# Remote dipole scattering compared with remote charge scattering

## Problem

A two-dimensional electron gas in strained Si is held at $T$ = 4 K. A plane at a distance $d$ = 12 nm above it contains Sr-induced dipoles. Each dipole consists of charges $+e$ and $-e$ separated by $l$ = 0.25 nm along the normal, with its midpoint in that plane. All results refer to the following model, in SI units, with $e>0$.

- **Electrons.** They occupy one subband of zero thickness, with sheet density $n$ = 5 × 10¹² cm⁻². We assume 2 equivalent valleys, each isotropic and parabolic with an assumed mass $m$ = 0.2 $m_e$. Including spin, the degeneracy is $g$ = 4. Scattering conserves spin and valley.
- **Dielectric.** One permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ fills all space. We take $\varepsilon_r$ = 11.7, the compiled static value for Si at 300 K (Ioffe Institute), and assume that it holds at the temperature of the problem and throughout the stack.
- **Scatterers.** Their lateral positions are independent and uniformly random, with an assumed sheet density $N$ = 10¹³ cm⁻².
- **Method.** Use the first Born approximation, static Thomas–Fermi screening and the degenerate limit, in which the Fermi function is a step.

**(a)** Derive the momentum relaxation rate due to the dipoles, and that due to single charges $e$ of the same density $N$ in the same plane.

**(b)** Find the ratio of the two rates for short dipoles, a distant plane and strong screening.

**(c)** Evaluate both rates and the mobilities that they allow.

**(d)** Find the corrections to the limiting ratio and compare with the full integrals.

## Solution

### 1. Scales of the electron gas

Counting the states inside the Fermi circle gives $n=gk_F^2/4\pi$. The Fermi wave number, Fermi energy and density of states per unit area are

- $k_F=\sqrt{4\pi n/g}$ = 0.396 nm⁻¹,
- $E_F=\hbar^2k_F^2/2m$ = 29.9 meV,
- $D=gm/2\pi\hbar^2$ = 1.67 eV⁻¹ nm⁻².

With $k_BT$ = 0.345 meV we have $E_F/k_BT$ = 86.8, so the gas is degenerate.

### 2. Screened potential of one scatterer

A charge $+e$ at height $z$ gives an electron at lateral distance $r$ the potential energy $-e^2/(4\pi\varepsilon\sqrt{r^2+z^2})$. With the convention $U(q)=\int U(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r$, its transform is

$$U(q)=-\frac{e^2}{2\varepsilon q}\,e^{-qz}.$$

For a dipole, place $+e$ at $d-l/2$ and $-e$ at $d+l/2$. The two exponentials combine as

$$e^{-q(d-l/2)}-e^{-q(d+l/2)}=2\sinh(ql/2)\,e^{-qd}.$$

Labelling charges by $j=\mathrm c$ and dipoles by $j=\mathrm d$, we can write both potentials as

$$U_j(q)=-\frac{e^2}{2\varepsilon q}\,e^{-qd}f_j,\qquad f_{\mathrm c}=1,\qquad f_{\mathrm d}=2\sinh(ql/2).$$

In Thomas–Fermi screening the total potential energy $V_j$ changes the electron density by $\delta n=-DV_j$. This density adds $e^2\delta n/2\varepsilon q$ to the potential energy, so that $V_j=U_j-(q_s/q)V_j$. The screening wave number is

$q_s=(e^2/2\varepsilon)\,D$ = (0.773 eV nm) × (1.67 eV⁻¹ nm⁻²) = 1.29 nm⁻¹.

Solving for $V_j$ gives

$$V_j(q)=-\frac{e^2}{2\varepsilon}\,\frac{e^{-qd}f_j}{q+q_s}=-\frac{1}{D}\,\frac{e^{-qd}f_j}{1+q/q_s}.\tag{1}$$

Its unit is energy times area. The Born rate contains $|V_j|^2$, so reversing the dipoles or the sign of the charges leaves the rates unchanged.

### 3. Momentum relaxation rate: part (a)

For independent positions $\mathbf R_i$ in an area $A$, the cross terms of $|\sum_i e^{-i\mathbf q\cdot\mathbf R_i}|^2$ average to zero at $q\neq0$, leaving $NA$. The rates of the individual scatterers therefore add. The $q=0$ component shifts the zero of energy and deflects no electron.

A deflection by an angle $\theta$ removes the fraction $1-\cos\theta$ of the forward momentum. Fermi's golden rule with this weight gives, at the Fermi energy,

$$\frac1{\tau_j}=\frac{2\pi N}{\hbar}\int\frac{d^2k'}{(2\pi)^2}\,|V_j|^2(1-\cos\theta)\,\delta(E_{k'}-E_F)=\frac{Nm}{\pi\hbar^3}\int_0^\pi|V_j|^2(1-\cos\theta)\,d\theta.\tag{2}$$

The sum over final states has no factor $g$, because spin and valley are conserved. Elastic scattering on the Fermi circle has $q=2k_F\sin(\theta/2)$, whence

$$1-\cos\theta=\frac{q^2}{2k_F^2},\qquad d\theta=\frac{dq}{k_F\sqrt{1-q^2/4k_F^2}}.$$

Insert (1) into (2) and put $u=qd$:

$$\frac1{\tau_j}=\frac{2\pi\hbar N}{g^2m\,(k_Fd)^3}\,I_j,\qquad I_j=\int_0^{2k_Fd}\frac{u^2e^{-2u}f_j^2\,du}{\left(1+\dfrac{u}{q_sd}\right)^2\sqrt{1-\dfrac{u^2}{4k_F^2d^2}}}.\tag{3}$$

Here $f_{\mathrm d}=2\sinh(ul/2d)$. The integral $I_j$ is a pure number, and $\hbar N/m$ has the unit s⁻¹.

### 4. Limiting ratio: part (b)

The factor $e^{-2u}$ confines the integrals to $u$ of order one. Three conditions then simplify (3):

- $q_sd\gg1$ (strong screening) replaces the screening bracket by 1.
- $k_Fd\gg1$ replaces the square root by 1 and the upper limit by infinity.
- $l\ll d$ replaces $f_{\mathrm d}$ by $ul/d$.

The remaining integrals are moments of an exponential,

$$\int_0^\infty u^ke^{-2u}\,du=\frac{k!}{2^{k+1}},\tag{4}$$

so $I_{\mathrm c}=1/4$ and $I_{\mathrm d}=(3/4)(l/d)^2$. The rates become

$$\frac1{\tau_{\mathrm c}}=\frac{\pi\hbar N}{2g^2m\,(k_Fd)^3},\qquad \frac1{\tau_{\mathrm d}}=\frac{3\pi\hbar N\,l^2}{2g^2m\,k_F^3d^5},\tag{5}$$

and their ratio is

$$\boxed{\frac{1/\tau_{\mathrm d}}{1/\tau_{\mathrm c}}=3\left(\frac ld\right)^2}\tag{6}$$

The mass, degeneracy, permittivity and both densities are absent from (6). It holds for uncorrelated perpendicular dipoles in a uniform dielectric, in the Born approximation for a degenerate sheet, under the three conditions above.

The coefficient 3 belongs to momentum relaxation. The total scattering rate lacks the weight $1-\cos\theta$, which removes a factor $u^2$ from both integrands. By (4), the ratio of total rates in the same limit is $l^2/2d^2$, one sixth of (6).

### 5. Numbers: part (c)

The three control parameters are $q_sd$ = 15.5, $k_Fd$ = 4.76 and $l/d$ = 0.0208. With $\hbar/m$ = 5.79 cm²/s, the first rate in (5) is

$1/\tau_{\mathrm c}$ = π × (5.79 cm²/s) × (10¹³ cm⁻²) / [2 × 16 × (4.76)³] = 5.28 × 10¹⁰ s⁻¹.

Equation (6) gives the ratio 3 × (0.25 nm / 12 nm)² = 0.00130, and hence $1/\tau_{\mathrm d}$ = 6.88 × 10⁷ s⁻¹.

For a degenerate gas, the mobility limited by one mechanism alone is $\mu_j=e\tau_j/m$. With $e/m$ = 8.79 × 10¹⁵ cm²/(V s²), this yields $\mu_{\mathrm c}$ = 1.66 × 10⁵ cm²/(V s) and $\mu_{\mathrm d}$ = 1.28 × 10⁸ cm²/(V s).

### 6. Corrections: part (d)

Define the small quantities $p=1/(q_sd)$, $b=1/(k_Fd)$ and $\lambda=l/d$. The factors simplified in step 4 expand as

$$(1+pu)^{-2}=1-2pu+3p^2u^2+\dots,\qquad \left(1-\frac{b^2u^2}{4}\right)^{-1/2}=1+\frac{b^2u^2}{8}+\dots,$$

$$f_{\mathrm d}^2=\lambda^2u^2\left(1+\frac{\lambda^2u^2}{12}+\dots\right).$$

Integrating term by term with (4), and keeping second order in each bracket, gives

$$I_{\mathrm c}\simeq\frac14\left(1-3p+9p^2+\frac38b^2\right),$$

$$I_{\mathrm d}\simeq\frac34\lambda^2\left(1-5p+\frac{45}{2}p^2+\frac{15}{16}b^2+\frac58\lambda^2\right).$$

To the same order their quotient is

$$\frac{1/\tau_{\mathrm d}}{1/\tau_{\mathrm c}}\simeq3\lambda^2\left(1-2p+\frac{15}{2}p^2+\frac9{16}b^2+\frac58\lambda^2\right).\tag{7}$$

The four corrections in the bracket are, in order, −0.129, +0.0312, +0.0249 and +2.71 × 10⁻⁴, so the bracket equals 0.927. The term linear in $p$ is the largest in magnitude. It is negative because the dipole integrand has a mean $u$ of 5/2, against 3/2 for charges, and the factor $(1+pu)^{-2}$ falls with $u$.

Numerical integration of (3), without any expansion, gives the last column of the table.

| Quantity | Limiting forms (5), (6) | Full integrals (3) |
|---|---|---|
| $1/\tau_{\mathrm c}$ (s⁻¹) | 5.28 × 10¹⁰ | 4.49 × 10¹⁰ |
| $1/\tau_{\mathrm d}$ (s⁻¹) | 6.88 × 10⁷ | 5.38 × 10⁷ |
| $\mu_{\mathrm c}$ (cm²/(V s)) | 1.66 × 10⁵ | 1.96 × 10⁵ |
| $\mu_{\mathrm d}$ (cm²/(V s)) | 1.28 × 10⁸ | 1.64 × 10⁸ |
| Ratio of rates, dipoles to charges | 0.00130 | 0.00120 |

The full ratio is 0.919 times $3(l/d)^2$, compared with the factor 0.927 from (7). The limiting formula (6) thus overestimates the ratio by 8.8 % for these data.

The plot below shows the ratio of the rates divided by $3(l/d)^2$ as a function of $d$, with $l$ = 0.25 nm, $k_F$ = 0.396 nm⁻¹ and $q_s$ = 1.29 nm⁻¹ held fixed. The full result approaches the limit (6) from below as the plane recedes. The expansion (7) follows it closely at $d$ = 12 nm and beyond, but fails at the smallest distances, where $p$ and $b$ are no longer small enough.

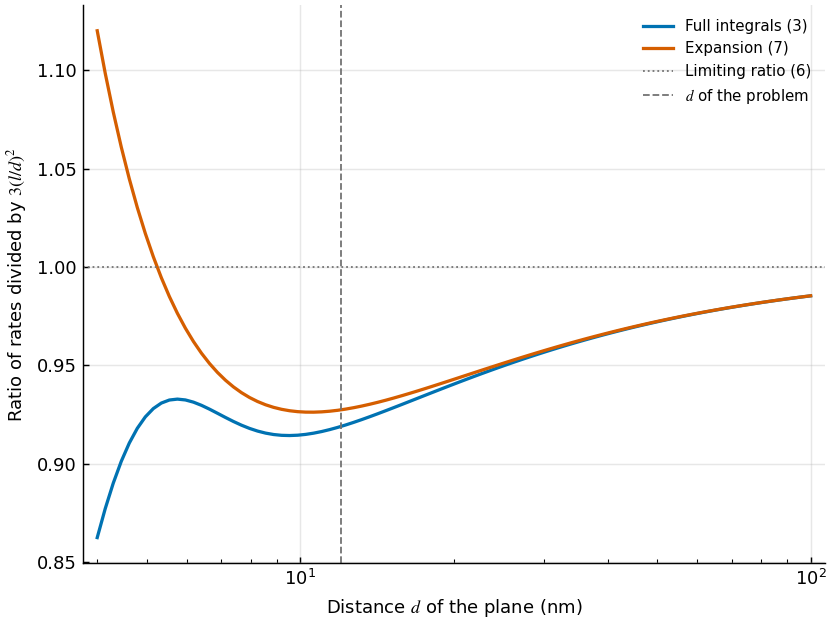

Both rates are proportional to the density of scatterers. In this model, 10¹³ dipoles per cm² therefore relax the electron momentum as fast as 1.20 × 10¹⁰ single charges per cm² placed in the same plane.